\textbf{Student:} A single electron has nothing to repel, yet the Kohn--Sham equation gives it a Hartree potential. What removes that term from the response, and what changes with a second electron?

\textbf{Lecturer:} We start from four premises and add a fifth for two electrons. First, the electrons are nonrelativistic, the nuclei are fixed, and the unperturbed Hamiltonian does not depend on spin. Second, the system starts in a ground state that is nondegenerate at given electron numbers $N_\uparrow$ and $N_\downarrow$, and it is driven by local potentials $\delta v_\sigma(\mathbf r,t)$, which conserve both numbers. Third, a noninteracting Kohn--Sham system, starting in its own nondegenerate ground state, reproduces the spin densities $n_\sigma(\mathbf r,t)$. Fourth, these densities fix the potential of each occupied spin channel up to a function of time alone, which is the Runge--Gross uniqueness property. We use Hartree atomic units, the time dependence $e^{-i\omega t}$, and the abbreviation $w(\mathbf r,\mathbf r')=1/|\mathbf r-\mathbf r'|$.

\subsection*{The Dyson equation}

\textbf{Lecturer:} With $v_\sigma$ the external potential and $n=n_\uparrow+n_\downarrow$, the Kohn--Sham potential $v_{s\sigma}$ defines the exchange-correlation potential through
\begin{equation}
v_{s\sigma}=v_\sigma+v_H+v_{xc\sigma},\qquad
v_H(\mathbf r,t)=\int w(\mathbf r,\mathbf r')\,n(\mathbf r',t)\,d^3r'.
\label{eq:ks}
\end{equation}
The kernel is its functional derivative at the ground state,
\begin{equation}
f_{xc}^{\sigma\sigma'}(\mathbf r,\mathbf r',t-t')
=\frac{\delta v_{xc\sigma}(\mathbf r,t)}{\delta n_{\sigma'}(\mathbf r',t')}.
\label{eq:kernel}
\end{equation}
In frequency space, let a product imply integration over position and summation over spin. The two systems have the same density change, so their response functions obey $\delta n=\chi\,\delta v=\chi_s\,\delta v_s$. Linearising Eq.~\eqref{eq:ks} gives $\delta v_s=\delta v+(w+f_{xc})\,\delta n$. Since $\delta v$ is arbitrary,
\begin{equation}
\chi=\chi_s+\chi_s\,(w+f_{xc})\,\chi .
\label{eq:dyson}
\end{equation}

\textbf{Student:} If the potentials are not unique, the kernel cannot be unique either.

\textbf{Lecturer:} It is not. Particle conservation gives $\int\delta n_{\sigma'}\,d^3r'=0$, so a term in the kernel that is independent of $\mathbf r'$ has no effect. A term independent of $\mathbf r$ shifts the potential uniformly, which changes a phase and no density. Every equality between kernels will be meant up to such terms.

We also need $\chi_s$. In both of our systems an occupied spin channel holds one orbital, $\phi_i$. Choose the unperturbed orbitals real, label the empty ones by $a$, and put $\omega_{ia}=\varepsilon_a-\varepsilon_i$ and $\Phi_a=\phi_i\phi_a$. In first-order perturbation theory the orbital and its complex conjugate each contribute one fraction to the response of the channel:
\begin{equation}
\begin{aligned}
\chi_0(\mathbf r,\mathbf r',\omega)
&=\sum_a\Phi_a(\mathbf r)\Phi_a(\mathbf r')
\left[\frac{1}{\omega-\omega_{ia}}-\frac{1}{\omega+\omega_{ia}}\right]\\
&=\sum_a\frac{2\omega_{ia}\,\Phi_a(\mathbf r)\Phi_a(\mathbf r')}{\omega^2-\omega_{ia}^2}.
\end{aligned}
\label{eq:chi0}
\end{equation}
The sum includes the continuum, and $\omega$ has an infinitesimal positive imaginary part. The function $\chi_s$ is diagonal in spin, equal to $\chi_0$ for an occupied channel and zero for an empty one.

\subsection*{One electron}

\textbf{Lecturer:} Give the electron spin up. Its Hamiltonian has no pair term, so it is already a noninteracting system with the required density. By uniqueness, $v_{s\uparrow}=v_\uparrow$ up to a function of time, and Eq.~\eqref{eq:ks} becomes
\begin{equation}
v_{xc\uparrow}(\mathbf r,t)=-\int w(\mathbf r,\mathbf r')\,n_\uparrow(\mathbf r',t)\,d^3r'.
\label{eq:vone}
\end{equation}

\textbf{Student:} That looks like an adiabatic approximation. Where is the memory of earlier densities?

\textbf{Lecturer:} We assumed nothing about the speed of the drive. Equation~\eqref{eq:vone} holds at each instant and contains the density at that instant. Its derivative \eqref{eq:kernel} is therefore $-w\,\delta(t-t')$, whose Fourier transform is
\begin{equation}
f_{xc}^{\uparrow\uparrow}(\mathbf r,\mathbf r',\omega)=-\frac{1}{|\mathbf r-\mathbf r'|}\qquad(N=1).
\label{eq:fone}
\end{equation}
This is exact under our premises. The bracket in Eq.~\eqref{eq:dyson} vanishes, so $\chi=\chi_s$, and the excitation energies are the orbital energy differences $\omega_{ia}$.

\textbf{Student:} You have not given the spin-down components.

\textbf{Lecturer:} The argument leaves them undetermined, and they drop out. Our perturbations cannot populate the empty channel, so every element of $\chi$ and $\chi_s$ with a down index is zero.

\subsection*{Two electrons}

\textbf{Student:} For a doubly occupied orbital the exchange energy is minus half the Hartree energy, which gives $v_x=-v_H/2$. But that is a ground-state statement at $n_\uparrow=n_\downarrow$. It cannot tell me the frequency dependence or the spin dependence.

\textbf{Lecturer:} Then we derive the potential for time-dependent and unequal spin densities, starting from a singlet ground state. Scale the interaction to $\lambda w$, and adjust the external potentials so that the spin densities, and with them the Kohn--Sham orbitals $\varphi_\sigma(\mathbf r,t)$, do not change with $\lambda$. As a fifth premise, let the state and the potentials have expansions in $\lambda$. Exchange is defined as the first-order part:
\begin{equation}
v_{s\sigma}-v_\sigma=\lambda u_\sigma+O(\lambda^2),\qquad u_\sigma=v_H+v_{x\sigma}.
\label{eq:defx}
\end{equation}
The higher orders are correlation.

A state with $N_\uparrow=N_\downarrow=1$ is specified by one function $\Psi(\mathbf r_1,\mathbf r_2,t)$, with the up electron at $\mathbf r_1$ and the down electron at $\mathbf r_2$. Antisymmetry fixes the other spin component and puts no condition on $\Psi$. With $h_\sigma=-\tfrac12\nabla^2+v_{s\sigma}$, the Hamiltonian is
\begin{equation}
\begin{aligned}
H_\lambda&=h_\uparrow(1)+h_\downarrow(2)+\lambda W+O(\lambda^2),\\
W&=w(\mathbf r_1,\mathbf r_2)-u_\uparrow(\mathbf r_1,t)-u_\downarrow(\mathbf r_2,t).
\end{aligned}
\end{equation}
Insert $\Psi=\varphi_\uparrow\varphi_\downarrow+\lambda\Psi_1+O(\lambda^2)$ into the Schr\"odinger equation. The first order reads
\begin{equation}
\bigl[i\partial_t-h_\uparrow(1)-h_\downarrow(2)\bigr]\Psi_1=W\varphi_\uparrow\varphi_\downarrow .
\label{eq:first}
\end{equation}

\textbf{Student:} That is still a two-body equation.

\textbf{Lecturer:} The density needs just one projection of it. Integrating $|\Psi|^2$ over $\mathbf r_2$ gives
\begin{equation}
n_\uparrow=|\varphi_\uparrow|^2+2\lambda\,\mathrm{Re}\,(\varphi_\uparrow^*\xi)+O(\lambda^2),\qquad
\xi(\mathbf r_1,t)=\int\varphi_\downarrow^*(\mathbf r_2,t)\,\Psi_1\,d^3r_2 .
\end{equation}
Multiply Eq.~\eqref{eq:first} by $\varphi_\downarrow^*$ and integrate over $\mathbf r_2$. The term with $h_\downarrow$ cancels against the time derivative of $\varphi_\downarrow^*$, because $h_\downarrow$ is Hermitian and $i\partial_t\varphi_\downarrow=h_\downarrow\varphi_\downarrow$. What remains is
\begin{equation}
(i\partial_t-h_\uparrow)\,\xi=
\left[\int w(\mathbf r_1,\mathbf r_2)\,n_\downarrow\,d^3r_2-u_\uparrow(\mathbf r_1,t)-\int u_\downarrow n_\downarrow\,d^3r_2\right]\varphi_\uparrow .
\end{equation}
Now choose $u_\uparrow=\int w\,n_\downarrow\,d^3r_2$. The bracket becomes a real function $c(t)$ of time alone, and the solution is $\xi=-i\varphi_\uparrow\int_0^t c(t')\,dt'$. Then $\varphi_\uparrow^*\xi$ is imaginary, and the density is unchanged at first order, as required.

\textbf{Student:} Your solution has $\xi=0$ at $t=0$. The initial state is interacting too.

\textbf{Lecturer:} Project the stationary first-order equation in the same way. With $E_1$ the first-order energy, it gives $(h_\uparrow-\varepsilon_i)\xi=(E_1-c)\phi_i$. The overlap with $\phi_i$ yields $E_1=c$, and nondegeneracy then makes $\xi$ a multiple of $\phi_i$. Normalisation and a choice of phase give $\langle\phi_i\phi_i|\Psi_1\rangle=0$, so that multiple is zero.

The same steps hold with the spins interchanged, and by uniqueness we have found the $u_\sigma$. Subtracting $v_H$ as in Eq.~\eqref{eq:defx} and differentiating,
\begin{equation}
\begin{gathered}
v_{x\sigma}(\mathbf r,t)=-\int w(\mathbf r,\mathbf r')\,n_\sigma(\mathbf r',t)\,d^3r',\\
f_x^{\uparrow\uparrow}=f_x^{\downarrow\downarrow}=-\frac{1}{|\mathbf r-\mathbf r'|},\qquad
f_x^{\uparrow\downarrow}=f_x^{\downarrow\uparrow}=0 .
\end{gathered}
\label{eq:fspin}
\end{equation}
The potential is instantaneous, so the kernel is independent of frequency. Under a spin-independent drive $n_\sigma=n/2$ at all times, and therefore
\begin{equation}
v_x=-\tfrac12 v_H,\qquad
f_x(\mathbf r,\mathbf r',\omega)=-\frac{1}{2|\mathbf r-\mathbf r'|}\qquad(N=2,\ \text{singlet}).
\label{eq:ftwo}
\end{equation}

\textbf{Student:} Why does a second electron halve the kernel?

\textbf{Lecturer:} Equations~\eqref{eq:vone} and \eqref{eq:fspin} both remove from each electron its own Hartree field. For one electron that is the whole of $v_H$, and in the singlet it is half. Equation~\eqref{eq:fone} is the complete kernel, however, whereas Eq.~\eqref{eq:ftwo} is the first order in $\lambda$.

\subsection*{Excitation energies}

\textbf{Lecturer:} For two electrons we now drop correlation and set $\lambda=1$. By Eq.~\eqref{eq:fspin}, $w+f_x$ is zero for equal spins and $w$ for opposite spins, so
\begin{equation}
\delta n_\uparrow=\chi_0(\delta v_\uparrow+w\,\delta n_\downarrow),\qquad
\delta n_\downarrow=\chi_0(\delta v_\downarrow+w\,\delta n_\uparrow).
\end{equation}
The sum and the difference, $\delta n_\pm=\delta n_\uparrow\pm\delta n_\downarrow$, decouple:
\begin{equation}
\delta n_\pm=\chi_0\,(\delta v_\uparrow\pm\delta v_\downarrow\pm w\,\delta n_\pm).
\label{eq:channels}
\end{equation}
The total density is a scalar under spin rotations, and the spin density is a component of a vector. By the Wigner--Eckart theorem the first connects the ground state to singlets and the second to triplets.

Write the induced term as $\eta\,w\,\delta n$, with $\eta=+1$ for singlets and $\eta=-1$ for triplets. The one-electron response has the same form, with $\eta=0$ for the kernel \eqref{eq:fone} and $\eta=+1$ if that kernel is omitted. Expand the density change as $\sum_a c_a\Phi_a$ and use Eq.~\eqref{eq:chi0}. A pole lies at a frequency $\Omega$ where the coefficients can be nonzero without a drive:
\begin{equation}
(\Omega^2-\omega_{ia}^2)\,c_a=2\eta\,\omega_{ia}\sum_b(ia|ib)\,c_b,
\label{eq:eig}
\end{equation}
where
\begin{equation}
(pq|kl)=\iint\frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_k(\mathbf r')\phi_l(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\end{equation}
Keeping one discrete transition and writing $K=(ia|ia)$ gives
\begin{equation}
\Omega^2=\omega_{ia}^2+2\eta\,\omega_{ia}K .
\label{eq:pair}
\end{equation}
The single-pole approximation also drops the second fraction in Eq.~\eqref{eq:chi0}. The condition is then $1=\eta K/(\Omega-\omega_{ia})$, so
\begin{equation}
\Omega_{\mathrm{singlet}}=\omega_{ia}+K,\qquad
\Omega_{\mathrm{triplet}}=\omega_{ia}-K .
\label{eq:spa}
\end{equation}
The Fourier transform $4\pi/k^2$ of $w$ is positive, so $K>0$ and the triplet lies lower.

\textbf{Student:} You discarded the other transitions and half of the one you kept. What does Eq.~\eqref{eq:spa} still mean?

\textbf{Lecturer:} It is the excitation energy through first order in $\lambda$ at fixed density, provided that $\omega_{ia}$ coincides with no other single or double Kohn--Sham excitation energy. Each integral in Eq.~\eqref{eq:eig} carries a factor $\lambda$, so the off-diagonal ones shift $\Omega^2$ at second order, and the root of Eq.~\eqref{eq:pair} is $\omega_{ia}+\eta\lambda K+O(\lambda^2)$.

\textbf{Student:} I still miss the Coulomb integral $(ii|aa)$ between the two orbitals.

\textbf{Lecturer:} It is inside the gap. Let $h$ be the kinetic energy plus the nuclear attraction. The configuration $\phi_i\phi_i$ has the energy $2h_{ii}+(ii|ii)$. The singlet and triplet functions $(\phi_i\phi_a\pm\phi_a\phi_i)/\sqrt2$ have the energies $h_{ii}+h_{aa}+(ii|aa)\pm K$. In the ground state $u_\sigma=\int w\,\phi_i^2\,d^3r'$, so without correlation $\varepsilon_i=h_{ii}+(ii|ii)$ and $\varepsilon_a=h_{aa}+(ii|aa)$. The differences of the configuration energies are therefore $\omega_{ia}\pm K$, which is Eq.~\eqref{eq:spa} again.

\subsection*{H$_2^+$ at its equilibrium distance}

\textbf{Student:} Suppose I have the right orbitals for H$_2^+$ and leave out the kernel. How large is my error?

\textbf{Lecturer:} Assume a model with two basis functions, $A=(\zeta^3/\pi)^{1/2}e^{-\zeta r_A}$ and the corresponding $B$, on protons a distance $R$ apart. All the numbers below belong to this model. Put $x=\zeta R$. In the coordinates $\mu=(r_A+r_B)/R$ and $\nu=(r_A-r_B)/R$, with the volume element $(\pi R^3/4)(\mu^2-\nu^2)\,d\mu\,d\nu$, the integrands are polynomials times exponentials, and
\begin{equation}
\begin{aligned}
S&=\langle A|B\rangle=e^{-x}\left(1+x+x^2/3\right),\\
C&=\zeta^{-1}\langle A|r_B^{-1}|A\rangle=\left[1-(1+x)e^{-2x}\right]/x,\\
X&=\zeta^{-1}\langle A|r_A^{-1}|B\rangle=(1+x)e^{-x},\\
D&=\zeta^{-1}(AA|BB)=\frac1x-e^{-2x}\left(\frac1x+\frac{11}{8}+\frac{3x}{4}+\frac{x^2}{6}\right).
\end{aligned}
\end{equation}
The last line integrates $B^2$ against $\zeta\,C(\zeta r_A)$, the potential of the cloud $A^2$. Its limit at $x\to0$ gives $(AA|AA)=5\zeta/8$.

Inversion symmetry fixes the orbitals as $\phi_\pm=(A\pm B)/\sqrt{2(1\pm S)}$, with $\phi_i=\phi_+$ and $\phi_a=\phi_-$. Since $-\tfrac12\nabla^2B=(\zeta/r_B-\zeta^2/2)B$, their energies are
\begin{equation}
\varepsilon_\pm=\zeta^2T_\pm+\zeta U_\pm,\qquad
T_\pm=\frac{\tfrac12\pm(X-S/2)}{1\pm S},\qquad
U_\pm=-\frac{1+C\pm2X}{1\pm S}.
\end{equation}
The total energy is $\zeta^2T_++\zeta(U_++1/x)$. At fixed $x$ it is least for $\zeta=-\tfrac12(U_++1/x)/T_+$, where this is positive. Minimising numerically over $x$ then gives $x=2.480$ and $\zeta=1.238$, so the equilibrium distance is 2.00 bohr, or 1.06~\AA.

The transition density is $\Phi_a=(A^2-B^2)/(2\sqrt{1-S^2})$, and hence
\begin{equation}
K=\frac{\zeta\,(5/8-D)}{2(1-S^2)}.
\end{equation}
With $S=0.463$ and $D=0.371$ we obtain $\omega_{ia}=12.87$~eV and $K=5.46$~eV.

\textbf{Student:} So without the kernel I have $\eta=+1$, and Eq.~\eqref{eq:pair} puts the line at 17.50~eV, too high by 36\%. The single-pole form gives 18.33~eV.

\textbf{Lecturer:} Yes, and the whole shift is the electron responding to its own induced field. The kernel \eqref{eq:fone} contributes $-K$ against the Hartree term $+K$ and returns the pole to 12.87~eV, the excitation energy of the model. If a second electron joins the first in $\phi_+$ at the same $R$ and $\zeta$, symmetry keeps both orbitals, and so $K$, unchanged, while $u_\sigma$ enters the gap. By Eq.~\eqref{eq:spa} the singlet then lies $K$ above the new gap and the triplet $K$ below it, a splitting of $10.91$~eV.

The plot below returns to the one electron of H$_2^+$ and follows its excitation energy in the model against $R$, with and without the kernel, at fixed $\zeta=1.238$. As the bond stretches, $\omega_{ia}$ falls towards zero while $K$ stays finite, so the relative error from omitting the kernel grows. The root of Eq.~\eqref{eq:pair} with $\eta=+1$ still falls, though too slowly, whereas the single-pole form levels off near $K$.

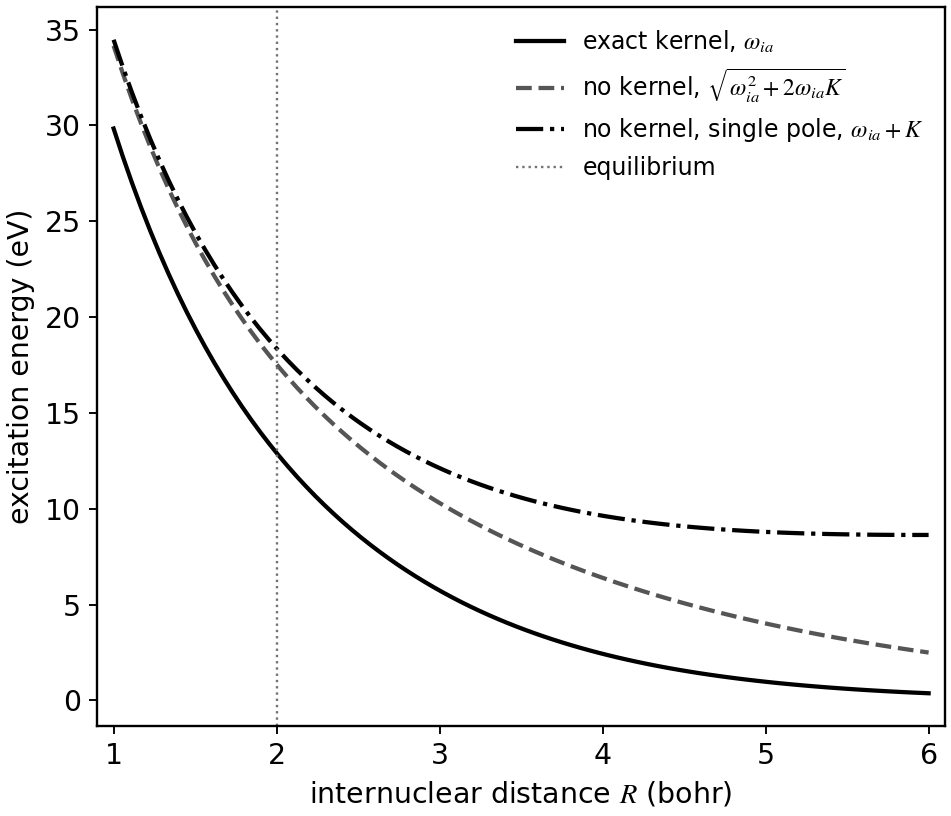

